# Border traps in Al₂O₃ on an MoS₂ channel

## Problem

A single-layer n-type MoS₂ channel carries an Al₂O₃ gate film of thickness $t=$ 10 nm at 300 K. The sheet density is $n_s=$ 2 × 10¹⁰ cm⁻². From 1 kHz to 1 MHz the trap branch, with the series oxide and parallel channel capacitances removed, reads

$G/\omega=$ 5 nF cm⁻² (made-up reading, constant over the range).

**Model data**
- Compiled lattice constant of 2H MoS₂: $c=$ 12.294 Å at 300 K (arXiv:1605.07067). The cell holds two layers, so the layer thickness is taken as $c/2$.
- Assumed for the oxide: tunnel mass 0.3 $m_e$, barrier $\Phi=$ 3 eV, relative permittivity $\varepsilon_r=$ 8.
- Assumed capture coefficient at the interface: $c_n=$ 10⁻⁸ cm³ s⁻¹.

**Find**
1. the trap density $N$ per volume and energy;
2. the capacitance slope per decade and the total change over the range;
3. the depths at which $\omega\tau=1$, and whether the premises hold.

## Premises and conventions

- Signals vary as $e^{j\omega t}$; $Y=G+j\omega C$ is the trap admittance per area; $q>0$.
- $N$ is uniform in depth $x$ and in energy. Traps exchange electrons with the channel alone.
- Channel electrons are nondegenerate and follow the signal at fixed Fermi level.
- Weak loading: the signal potential $\delta\psi$ is the same at all probed depths, so the trap contributions add.
- The wave function decays as $e^{-Kx}$, hence $\tau=\tau_0e^{2Kx}$, with $\tau_0=1/(c_nn)$, $n=2n_s/c$ and $K=\sqrt{2m\Phi}/\hbar$.

## Derivation

**One trap level.** Let $f$ be its occupancy and $e$ its emission rate:

$$\dot f=\frac{1-f}{\tau}-ef .$$

Equilibrium gives $e=(1-f)/(f\tau)$. The signal changes $n$ by $\delta n/n=q\,\delta\psi/k_BT$. It leaves $e$ unchanged, since trap level and band edge shift together. Linearising,

$$\delta f=\frac{f(1-f)}{1+j\omega\tau f}\,\frac{q\,\delta\psi}{k_BT}.$$

**All energies.** The current per volume is $j\omega qN\int\delta f\,dE$. With $df=-f(1-f)\,dE/k_BT$,

$$\frac{dY}{dx}=j\omega q^2N\int_0^1\frac{df}{1+j\omega\tau f}=\frac{q^2N}{\tau}\ln(1+j\omega\tau).$$

**All depths.** Put $u=\omega\tau$, so $dx=du/(2Ku)$, and $u_0=\omega\tau_0$. For $\omega\tau(t)\gg1$ the upper limit goes to infinity:

$$\frac{Y}{\omega}=\frac{q^2N}{2K}\int_{u_0}^{\infty}\frac{\ln(1+ju)}{u^2}\,du .$$

Integration by parts of the real and imaginary parts gives

$$\frac G\omega=\frac{q^2N}{2K}\left[\frac\pi2-\arctan u_0+\frac{\ln(1+u_0^2)}{2u_0}\right],$$

$$C=\frac{q^2N}{2K}\left[\frac{\arctan u_0}{u_0}+\frac12\ln\left(1+\frac1{u_0^2}\right)\right].$$

Differentiating $C$,

$$\frac{dC}{d\ln\omega}=-\frac{q^2N}{2K}\,\frac{\arctan u_0}{u_0}.$$

For $u_0\ll1$:

$$\boxed{\frac G\omega=\frac{\pi q^2N}{4K},\qquad \frac{dC}{d\ln\omega}=-\frac{q^2N}{2K}}$$

The ratio of magnitudes is $\pi/2$; $N$ and $K$ cancel.

$G/\omega$ stays flat while $C$ falls in a straight line on the logarithmic frequency axis; near $\omega\tau_0=1$ the plateau of $G/\omega$ ends and the fall of $C$ levels off. The curves are the full expressions for $G/\omega$ and $C$, with $q^2N/2K=$ 3.18 nF cm⁻² and $\tau_0=$ 3.07 × 10⁻¹⁰ s held at the values found below. The reading ends at 1 MHz, well inside the flat part.

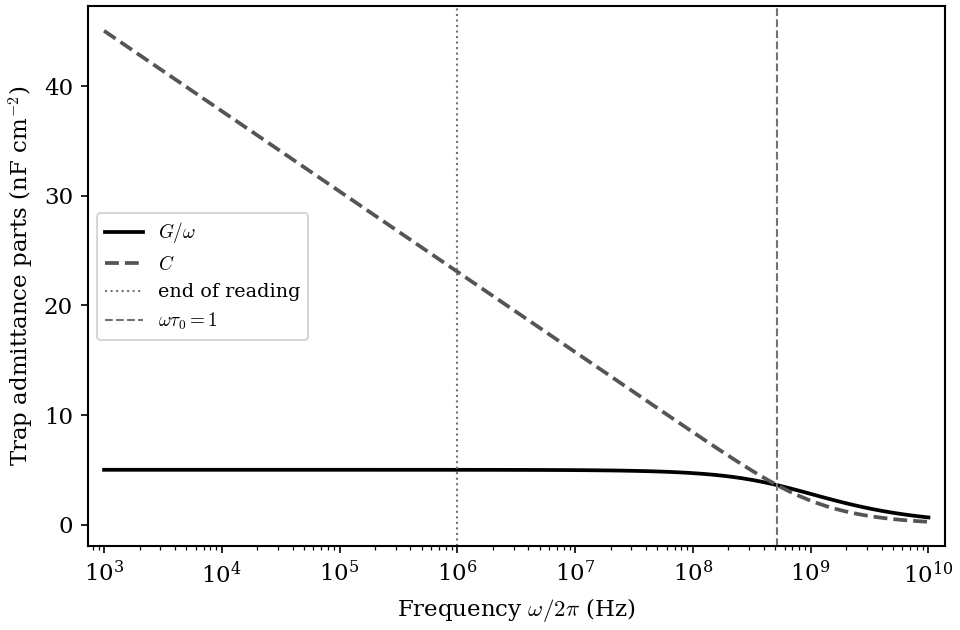

## Numbers

**1. Density.** $K=$ 4.86 nm⁻¹, so

$$N=\frac{4K}{\pi q^2}\,\frac G\omega$$

gives $N=$ 1.93 × 10¹⁸ eV⁻¹ cm⁻³. This value is the model's, since it rests on the assumed mass and barrier.

**2. Capacitance.** The ratio $\pi/2$ gives the slope directly from the reading:

$$\frac{dC}{d\ln\omega}=-\frac2\pi\,\frac G\omega .$$

- Slope per unit of $\ln\omega$: −3.18 nF cm⁻².
- Slope per decade (factor $\ln10$): −7.33 nF cm⁻².
- Change from 1 kHz to 1 MHz (factor $\ln(f_2/f_1)$): −22.0 nF cm⁻².

**3. Depths and premises.** $n=$ 3.25 × 10¹⁷ cm⁻³ and $\tau_0=$ 3.07 × 10⁻¹⁰ s. From $\omega\tau=1$,

$$x_\omega=\frac{1}{2K}\ln\frac1{\omega\tau_0}.$$

| $f$ | $\omega\tau_0$ | $x_\omega$ (nm) |
|---|---|---|
| 1 kHz | 1.93 × 10⁻⁶ | 1.35 |
| 1 MHz | 0.00193 | 0.643 |

- *Lower limit.* At 1 MHz the full bracket for $G/\omega$ lies 0.061 % below $\pi/2$.
- *Upper limit.* At 1 kHz, $\omega\tau(t)=$ 3.17 × 10³⁶, so $\omega\tau(t)\gg1$ holds.
- *Loading.* The channel capacitance is $C_q=q^2n_s/k_BT=$ 124 nF cm⁻². Both parts of each trap contribution are positive, so the displacement charge per area crossing any plane in the oxide between the interface and $x_\omega$ is at most $(C_q+|Y|/\omega)\,\delta\psi$ in magnitude. To first order the potential drop up to $x_\omega$ is therefore at most a fraction

$$\eta=\frac{x_\omega}{\varepsilon_r\varepsilon_0}\left(C_q+\frac{|Y|}\omega\right)$$

of $\delta\psi$. At 1 kHz, $\eta=$ 3.2 %, which supports the premise of weak loading down to that depth.